# Cost of the Matsubara and Chebyshev representations of the Fermi function

For independent electrons in equilibrium at a given temperature and chemical potential, the one-particle density matrix is the Fermi function of the one-particle Hamiltonian. It can be built without diagonalisation by writing that function as a sum over poles or as a polynomial. This page derives how many terms the truncated Matsubara sum and the truncated Chebyshev series need to reach a given error.

## Premises and conventions

1. The electrons are independent. Their one-particle Hamiltonian $H$ is a finite Hermitian matrix in an orthonormal basis, such as plane waves. The chemical potential $\mu$ and the temperature $T>0$ are given.
2. The occupation of a spin orbital of energy $\varepsilon$ is
   $$f(y)=\frac{1}{e^{y}+1},\qquad y=\frac{\varepsilon-\mu}{k_BT}.$$
   The one-particle density matrix is $f(Y)$, with $Y=(H-\mu)/k_BT$.
3. All eigenvalues lie in the window $[\mu-W,\mu+W]$, which is centred on $\mu$. A spectrum that is not symmetric about $\mu$ is covered by taking $W=\max(\mu-\varepsilon_{\min},\,\varepsilon_{\max}-\mu)$. We write
   $$a=\frac{W}{k_BT},\qquad x=\frac{\varepsilon-\mu}{W}=\frac{y}{a}\in[-1,1].$$
4. The error $E$ of an approximation is its largest absolute deviation from $f$ on the window. By the spectral theorem, $E$ also bounds the error of the density matrix in the spectral norm. The target is $E\le\tau$, with a tolerance $0<\tau<1/2$.
5. Each series is cut off with no correction for the omitted terms. Cost means the number $P$ of pole pairs or the polynomial degree $N$.

## The Matsubara sum

### Step 1. Expansion in poles

From the definition, $f(y)=\tfrac12-\tfrac12\tanh(y/2)$. Euler's product for the hyperbolic cosine is

$$\cosh\frac y2=\prod_{n=1}^{\infty}\left(1+\frac{y^2}{\omega_n^2}\right),\qquad \omega_n=(2n-1)\pi .$$

The product converges uniformly on bounded sets and has no real zero, so for real $y$ its logarithm can be differentiated term by term. The left side gives $\tfrac12\tanh(y/2)$, and therefore

$$f(y)=\frac12-\sum_{n=1}^{\infty}\frac{2y}{y^2+\omega_n^2}. \tag{1}$$

Term $n$ contains the pair of poles $y=\pm i\omega_n$, at the Matsubara energies $\varepsilon=\mu\pm i\omega_nk_BT$. For the matrix $Y$ it reads

$$2Y\,(Y^2+\omega_n^2)^{-1}=(Y-i\omega_n)^{-1}+(Y+i\omega_n)^{-1}.$$

Since $Y$ is Hermitian, the second inverse is the adjoint of the first. Each pair therefore takes one inversion of a complex-shifted Hamiltonian.

### Step 2. Truncation error

Let $f_P$ be (1) cut off after $P\ge1$ pairs. The remainder is

$$f_P(y)-f(y)=\sum_{n>P}u(n),\qquad u(t)=\frac{2y}{y^2+(2t-1)^2\pi^2}.$$

It is odd in $y$, so it suffices to take $y>0$. Then $u(t)$ decreases for $t\ge1$, and the sum lies between the integrals of $u$ from $P+1$ and from $P$ to infinity. The substitution $v=(2t-1)\pi$ gives

$$\int_s^\infty u\,dt=\frac1\pi\int_{(2s-1)\pi}^\infty\frac{y\,dv}{y^2+v^2}=\frac1\pi\arctan\frac{y}{(2s-1)\pi},$$

and hence

$$\frac1\pi\arctan\frac{y}{(2P+1)\pi}\;\le\; f_P-f\;\le\;\frac1\pi\arctan\frac{y}{(2P-1)\pi}. \tag{2}$$

For $P\gg1$ and $|y|\ll2\pi P$ the two bounds have the same leading term:

$$f_P-f\simeq\frac{y}{2\pi^2P}. \tag{3}$$

The truncated sum thus overfills the states above $\mu$ and underfills those below it.

### Step 3. Number of pole pairs

Both bounds in (2) increase with $y$, so the error $E_P$ on the window obeys (2) with $y=a$. Define

$$P_*=\frac{a}{2\pi\tan\pi\tau}. \tag{4}$$

The upper bound shows that $P\ge P_*+\tfrac12$ is sufficient for $E_P\le\tau$. The lower bound shows that $P\ge P_*-\tfrac12$ is necessary. For $\pi\tau\ll1$ and $P_*\gg1$ the required number of pairs is therefore

$$\boxed{P\simeq\frac{W}{2\pi^2k_BT\,\tau}} \tag{5}$$

## The Chebyshev series

The Chebyshev polynomials are defined by $T_m(\cos\theta)=\cos m\theta$. With $X=(H-\mu)/W$ they obey $T_{m+1}(X)=2XT_m(X)-T_{m-1}(X)$. Applying a series of degree $N$ to a vector by this recurrence takes $N$ products of $H$ with a vector.

We put $x=\sin\phi$ with $|\phi|\le\pi/2$. Then $\theta=\pi/2-\phi$, and for odd $m$

$$T_m(\sin\phi)=(-1)^{(m-1)/2}\sin m\phi. \tag{6}$$

### Step 4. A geometric sum

For $\eta>0$ and even $M\ge0$ define

$$S_M(\eta,\phi)=\sum_{m\ \mathrm{odd},\ m>M}e^{-m\eta}\sin m\phi .$$

This is the imaginary part of a geometric series in $z=e^{-\eta+i\phi}$, where $|z|<1$:

$$\sum_{m\ \mathrm{odd},\ m>M}z^m=\frac{z^{M+1}}{1-z^2}=\frac{e^{-M\eta}\,e^{iM\phi}}{2\sinh(\eta-i\phi)}.$$

Here $\sinh(\eta-i\phi)=\sinh\eta\cos\phi-i\cosh\eta\sin\phi$, whose squared modulus is $\sinh^2\eta+\sin^2\phi$. Taking the imaginary part gives

$$S_M=e^{-M\eta}\,\frac{\sinh\eta\cos\phi\sin M\phi+\cosh\eta\sin\phi\cos M\phi}{2(\sinh^2\eta+\sin^2\phi)}. \tag{7}$$

An imaginary part cannot exceed the modulus in size, so

$$|S_M|\le\frac{e^{-M\eta}}{2\sinh\eta}. \tag{8}$$

### Step 5. The coefficients

In the variable $x$ the poles lie at $\pm i\omega_n/a$. Assign to each pair a number $\eta_n>0$ by

$$\sinh\eta_n=\frac{(2n-1)\pi}{a}.$$

At $M=0$, equation (7) reduces to $S_0=x\cosh\eta/[2(x^2+\sinh^2\eta)]$. Term $n$ of (1) is therefore

$$\frac{2y}{y^2+\omega_n^2}=\frac2a\,\frac{x}{x^2+\sinh^2\eta_n}=\frac{4\,S_0(\eta_n,\phi)}{a\cosh\eta_n}.$$

Inserting this in (1) produces a double sum over $n$ and $m$. At fixed $n$ the absolute values of its terms add up to at most $2/(a\sinh\eta_n\cosh\eta_n)$, which falls as $n^{-2}$. The double sum thus converges absolutely and uniformly, and it may be reordered. With (6),

$$f=\frac12+\sum_{m\ \mathrm{odd}}c_mT_m(x),\qquad c_m=(-1)^{(m+1)/2}\,\frac4a\sum_{n=1}^\infty\frac{e^{-m\eta_n}}{\cosh\eta_n}. \tag{9}$$

By the orthogonality of the $T_m$, this uniformly convergent expansion is the Chebyshev series of $f$. Each pole pair contributes coefficients that decay at its own rate $\eta_n$. The slowest rate is $\eta_1=\operatorname{arsinh}(\pi k_BT/W)$, which belongs to the pair nearest the real axis.

### Step 6. Truncation error

Let $p_N$ be (9) cut off at odd degree $N$, and set $M=N+1$. The omitted terms are those with $m>M$, so

$$p_N-f=\sum_{n=1}^\infty\frac{4\,S_M(\eta_n,\phi)}{a\cosh\eta_n}. \tag{10}$$

**Upper bound.** Using (8) and $a\sinh\eta_n=(2n-1)\pi$, the error on the window satisfies

$$E_N\le\frac2\pi\sum_{n=1}^\infty\frac{e^{-M\eta_n}}{(2n-1)\cosh\eta_n}.$$

The contribution of the first pair is

$$A=\frac{2\,e^{-M\eta_1}}{\pi\cosh\eta_1}.$$

In the sum, the term $n=2$ is at most $e^{-M\eta_2}/(3\cosh\eta_1)$. The terms decrease with $n$, so those with $n\ge3$ add up to less than the integral over a continuous index $t$ from 2 to infinity. On that range $2t-1\ge3$, and $\sinh\eta=(2t-1)\sinh\eta_1$ gives $dt=\cosh\eta\,d\eta/(2\sinh\eta_1)$. The integral is therefore at most

$$\frac{1}{6\sinh\eta_1}\int_{\eta_2}^\infty e^{-M\eta}\,d\eta=\frac{e^{-M\eta_2}}{6M\sinh\eta_1}.$$

Adding the three parts gives $E_N\le A(1+\delta)$, with

$$\delta=\frac13\left(1+\frac{\coth\eta_1}{2M}\right)e^{-M(\eta_2-\eta_1)}.$$

**Lower bound.** Evaluate (10) at $\phi_0=\pi/(2M)$, where $\sin M\phi_0=1$ and $\cos M\phi_0=0$. By (7) every term is then positive, so the sum exceeds its first term. That term equals $A\ell$, with

$$\ell=\frac{\cos\phi_0}{1+\sin^2\phi_0/\sinh^2\eta_1}.$$

Together the two bounds read

$$A\,\ell\;\le\;E_N\;\le\;A\,(1+\delta). \tag{11}$$

At fixed $a$, $\ell\to1$ and $\delta\to0$ as $M\to\infty$. Hence $E_N/A\to1$: the first pole pair sets both the decay rate and the prefactor of the error.

### Step 7. The degree

Solving $A=\tau$ for $M$ gives

$$M_*=\frac{1}{\eta_1}\ln\frac{2}{\pi\tau\cosh\eta_1}. \tag{12}$$

Now take a wide window, $W\gg\pi k_BT$. Then $\eta_1\simeq\pi/a$, $\eta_2\simeq3\eta_1$ and $\cosh\eta_1\simeq1$. With $L=M\eta_1$, the factors in (11) become

$$\ell\simeq\frac{1}{1+\pi^2/(4L^2)},\qquad \delta\simeq\frac13\left(1+\frac1{2L}\right)e^{-2L}.$$

At $M=M_*$ we have $L\simeq\ln[2/(\pi\tau)]$, so the two bounds close in on $A$ when $\ln(1/\tau)\gg1$. Under these two conditions the required degree is

$$\boxed{N\simeq\frac{W}{\pi k_BT}\ln\frac{2}{\pi\tau}\simeq\frac{W}{\pi k_BT}\ln\frac1\tau} \tag{13}$$

The last form drops the constant $\ln(\pi/2)$ beside $\ln(1/\tau)$.

## Comparison of the two counts

Under the conditions of (5) and (13), both counts are proportional to $W/k_BT$. Doubling the window or halving the temperature doubles each of them. The ratio of the number of shifted inversions to the number of products with $H$ is then independent of $W$ and $T$:

$$\frac PN\simeq\frac{1}{2\pi\tau\ln[2/(\pi\tau)]}. \tag{14}$$

The two forms differ in their dependence on the tolerance. Dividing $\tau$ by 10 multiplies $P$ by 10, whereas it adds $(W/\pi k_BT)\ln10$ to $N$.

## Illustration: liquid silicon at 1800 K

Take a model plane-wave Hamiltonian for liquid Si at 1800 K, with its eigenvalues within an assumed half-width of 100 eV about $\mu$. The counts below belong to this model window. The tolerance on the occupations is $\tau=$ 0.0001.

The thermal energy is $k_BT=$ 0.155 eV, so $a=$ 645. The first pole lies 0.487 eV from the real energy axis, and $\eta_1=$ 0.00487.

**Matsubara sum.** Equation (4) gives $P_*=$ 326606.5. The smallest integer that meets the sufficient condition of Step 3 is $P=$ 326608. The estimate (5) gives 3.27 × 10⁵.

**Chebyshev series.** Equation (12) gives $M_*=$ 1797.4. Rounding up to an even $M$ gives the degree $N=$ 1797, for which $\ell=$ 0.969 and $\delta=$ 8.7 × 10⁻⁹. By (11) the error lies between 9.66 × 10⁻⁵ and 9.97 × 10⁻⁵, so the tolerance is met. The last form of (13) gives 1890, which is 5.2 % higher. One more decimal digit of accuracy raises the degree by about 470.

The pole sum thus needs 182 times as many pairs as the polynomial needs products with $H$, in agreement with (14). Cut off at 1797 pairs, it would by (2) misplace the occupation at the edge of the window by at least 0.0182, against at most 9.97 × 10⁻⁵ for the Chebyshev series of that degree.

The number of pole pairs $P$ grows as $1/\tau$ when the tolerance is tightened, whereas the Chebyshev degree $N$ grows only as $\ln(1/\tau)$. The figure shows both counts against $\tau$ at $T=$ 1800 K and $W=$ 100 eV, with the tolerance $\tau=$ 0.0001 used above marked. The last form of (13) lies slightly above the degree obtained from (12) over the whole range, because it drops the constant $\ln(\pi/2)$.

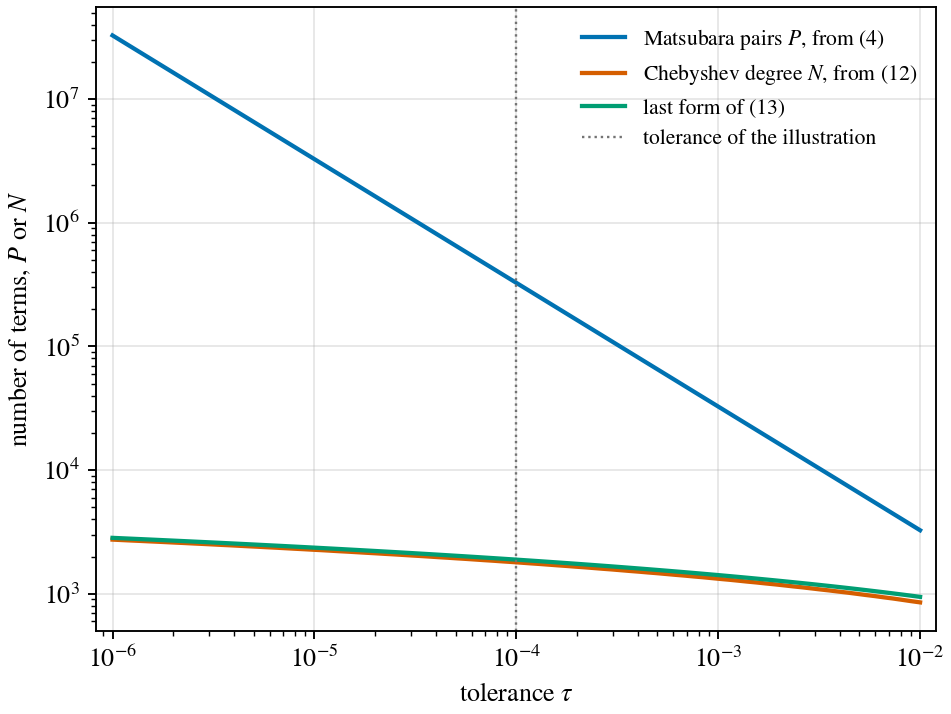

